\section*{Binomial spread of retention loss}

\subsection*{Model and convention}
A trap sheet in a memory cell is modelled as an equipotential at $V_F$, coupled to the control gate by the capacitance $C_{pp}$. Each filled trap holds one electron, and $q>0$ is the elementary charge. At threshold, $V_F$ and the charge $Q_r$ on the sheet's other capacitances are taken as fixed. With $n$ stored electrons, charge balance reads $-qn=C_{pp}(V_F-V_T)+Q_r$, so
\begin{equation}
V_T(n)-V_T(0)=\frac{qn}{C_{pp}} .
\end{equation}
Each electron escapes with probability $p$, independently of the others and of the initial number $N$, and is not recaptured. Across cells, $N$ is Poisson distributed with mean and variance $n_0$. Let $K$ electrons escape and $M=N-K$ remain. We want the standard deviation $\sigma$ of the remaining threshold shift $qM/C_{pp}$.

\subsection*{Wrong attempt}
\textbf{This derivation is wrong.} For a fixed initial number $n_0$, escape is binomial and contributes the variance $n_0p(1-p)$. The initial number contributes its Poisson variance $n_0$. Adding the two gives
\begin{equation}
\mathrm{Var}\,M=n_0p(1-p)+n_0,\qquad
\sigma_{\mathrm{wrong}}=\frac{q}{C_{pp}}\sqrt{n_0p(1-p)+n_0}.
\end{equation}

\subsection*{Symptom}
Set $p=1$. Every cell is then empty, so $M=0$ and the spread must vanish. The formula gives $q\sqrt{n_0}/C_{pp}$ instead.

\subsection*{Faulty line}
The error is the bare term $n_0$ in $\mathrm{Var}\,M$. One extra initial electron raises the expected remaining number by $1-p$, not by 1. The initial variance therefore needs the weight $(1-p)^2$.

\subsection*{Mended derivation}
Give each initial electron an indicator that is 1 if it escapes and 0 otherwise. Its mean is $p$ and its variance is $p-p^2=p(1-p)$. Summing $n_0$ independent indicators gives, for fixed $N=n_0$,
\begin{equation}
\langle\Delta V_T\rangle=\frac{qn_0p}{C_{pp}},\qquad
\sigma_{\mathrm{fixed}}=\frac{q}{C_{pp}}\sqrt{n_0p(1-p)},
\end{equation}
where $\Delta V_T=qK/C_{pp}$ is the loss. Since $p(1-p)=\tfrac14-(p-\tfrac12)^2$, this spread is largest at half loss.

For random $N$, the conditional mean of $M$ is $N(1-p)$ and its conditional variance is $Np(1-p)$. The law of total variance gives
\begin{equation}
\mathrm{Var}\,M=n_0p(1-p)+(1-p)^2n_0=n_0(1-p),
\end{equation}
\begin{equation}
\sigma=\frac{q}{C_{pp}}\sqrt{n_0(1-p)} .
\end{equation}
This vanishes at $p=1$, as required. It falls steadily with $p$, so the maximum at half loss belongs to the fixed initial number.

The loss itself carries the weight $p^2$: $\mathrm{Var}\,K=n_0p(1-p)+p^2n_0=n_0p$. At $p=\tfrac12$ the loss and the remaining shift have equal spreads.

\subsection*{Size of the error}
Take a half-discharged cell, $p=\tfrac12$, with a mean of $n_0=100$ initially filled, independent traps and an assumed $C_{pp}$ of 10 aF. One electron shifts the threshold by 16.0 mV, and the mean loss is 0.801 V.

\begin{center}
\begin{tabular}{ll}
Spread of remaining shift & Value (mV) \\ \hline
Fixed initial number & 80.1 \\
Poisson initial number, correct & 113 \\
Poisson initial number, wrong & 179
\end{tabular}
\end{center}

The slip adds 65.8 mV to the standard deviation, an overestimate of 58.1\,\%. The ratio of wrong to correct is $\sqrt{5/2}$, whatever the values of $n_0$ and $C_{pp}$.

Weighting the initial variance by $(1-p)^2$ instead of 1 turns the wrong spread into the correct one, and the plot shows both against $p$, together with the spread for a fixed initial number, at $n_0=100$ and $C_{pp}=10$ aF. The wrong and correct curves start together at $p=0$ and then separate: the correct one falls steadily to zero at $p=1$, while the wrong one returns there to its starting value of 160 mV. Only the curve for a fixed initial number vanishes at both ends.

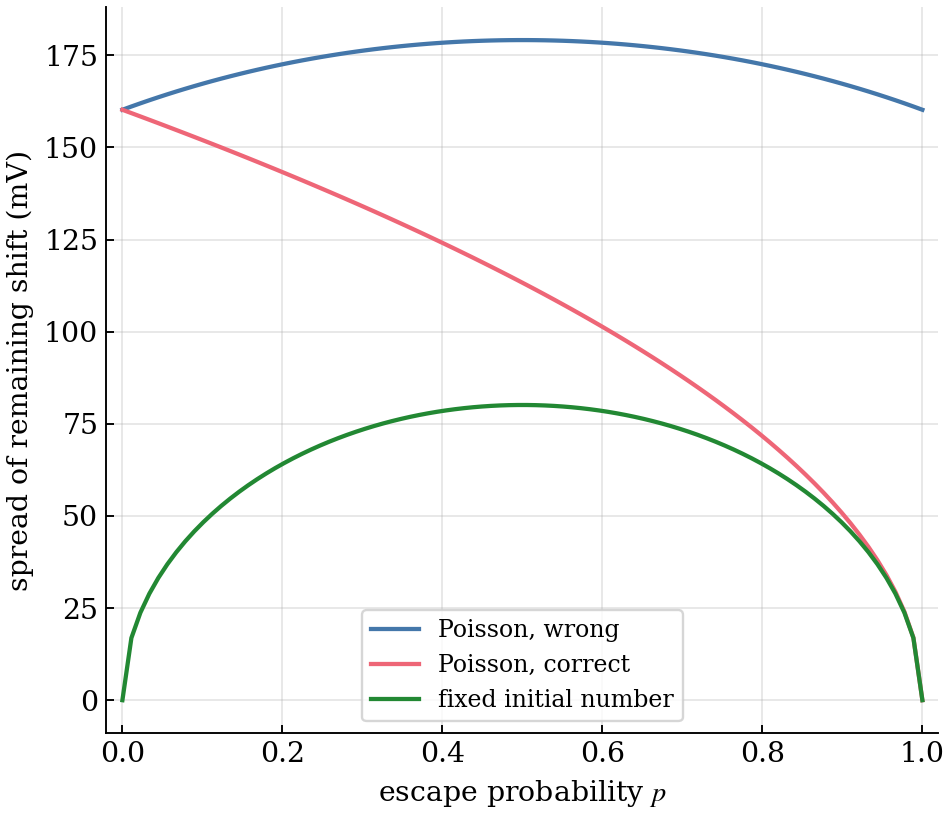

